Lecturer: Take a Ru line 15 nm wide, 30 nm thick and 10000 nm long. These readings are made up for the exercise and rounded as data are.

Low-current resistance: R₁ = 6000 Ω at oven temperature T₀₁ = 550 K, R₂ = 6250 Ω at T₀₂ = 600 K
Resistance under stress current I = 0.25 mA at T₀₁: S = 6214 Ω
Median lifetimes at that current: t₁ = 420 h at T₀₁, t₂ = 40 h at T₀₂
Independent standard errors: σ_R = 2 Ω per resistance, σ_t = 8% per lifetime; I and the oven temperatures are taken as exact

The resistivity at T₀₁ is 2.70 × 10⁻⁵ Ω cm and the current density is j = 5.56 × 10⁷ A/cm². Find the activation energy E and the thermal resistance Θ.

Student: Easy. With Λ = ln(t₁/t₂), the oven plot gives E_app = k_B Λ/(1/T₀₁ − 1/T₀₂) = 1.34 eV. Done?

Lecturer: That uses the wrong temperature. Assume a uniform line temperature T, steady until failure, with

T = T₀ + Θ I² R(T)
t = C exp(E/k_B T), C constant at fixed j

Θ is constant, R is linear with slope m = (R₂ − R₁)/(T₀₂ − T₀₁), and the low-current readings are at oven temperature. Differentiate the heat balance:

dT/dT₀ = 1/(1 − β), β = Θ I² m = b j²

Here b = Θ m A², with A the cross-section. Since E_app = k_B d ln t/d(1/T₀),

E_app = E (T₀/T)²/(1 − β)

Student: But heating shifts both points. Why should the slope care?

Lecturer: Because the plot uses reciprocals. Even for equal shifts, dT/dT₀ = 1, the factor (T₀/T)² stays below 1.

Student: I still don't know β.

Lecturer: You measured it. S = R₁ + m(T₁ − T₀₁) = R₁ + βS, so 1/(1 − β) = S/R₁ = r. Then

T₁ = T₀₁ + (S − R₁)/m = 592.8 K
T₂ = T₁ + r(T₀₂ − T₀₁) = 644.6 K
Θ = (T₁ − T₀₁)/(I²S) = 1.10 × 10⁵ K/W
E = k_B Λ T₁T₂/(T₂ − T₁) = 1.50 eV

For two ovens the bias is E_app/E = r T₀₁T₀₂/(T₁T₂) = 0.894. It becomes the slope formula as the oven temperatures merge.

The curve of E_app/E falls further below 1 as the current grows, because the drop in T₀₁T₀₂/(T₁T₂) outweighs the rise in 1/(1 − β). Both factors and their product are plotted against I for ovens at 550 K and 600 K, with Θ = 1.10 × 10⁵ K/W and m = 5 Ω/K held fixed. The vertical line marks our stress current, 0.25 mA.

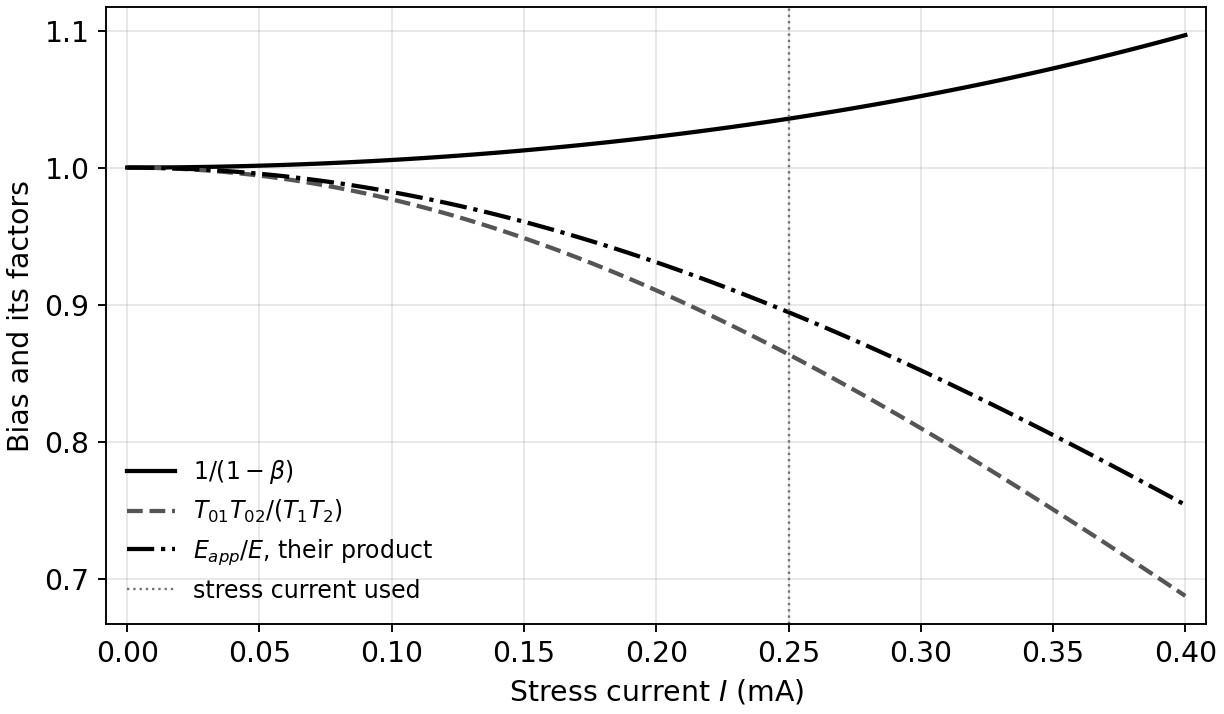

Student: Couldn't lifetime scatter alone produce that gap?

Lecturer: No. Both energies contain the same Λ, which cancels in the ratio. To first order,

d ln E = dΛ/Λ + g dT₁ − q dr/r, g = 1/T₁ + 1/T₂, q = T₁/T₂

With x = (S − R₁)/(R₂ − R₁),

dT₁ = [dS − (1 − x)dR₁ − x dR₂]/m
dr/r = dS/S − dR₁/R₁

Collect each reading's coefficient before squaring:

ε² = σ_R² [(g/m − q/S)² + (q/R₁ − g(1 − x)/m)² + (gx/m)²]
(σ_E/E)² = 2σ_t²/Λ² + ε²

So σ_E = 0.072 eV, mostly from the lifetimes. The ratio's relative error is just ε = 0.15%, and the ratio lies more than 10 standard errors below 1.

Student: And Θ?

Lecturer: Write Θ = (T₀₂ − T₀₁)(S − R₁)/[I²S(R₂ − R₁)]. Then

(σ_Θ/Θ)² = σ_R² {[R₁/(S(S − R₁))]² + [1/(R₂ − R₁) − 1/(S − R₁)]² + 1/(R₂ − R₁)²}

This gives σ_Θ = 1300 K/W. Under these premises, E = 1.50 ± 0.072 eV; the oven plot reads 0.16 eV too low.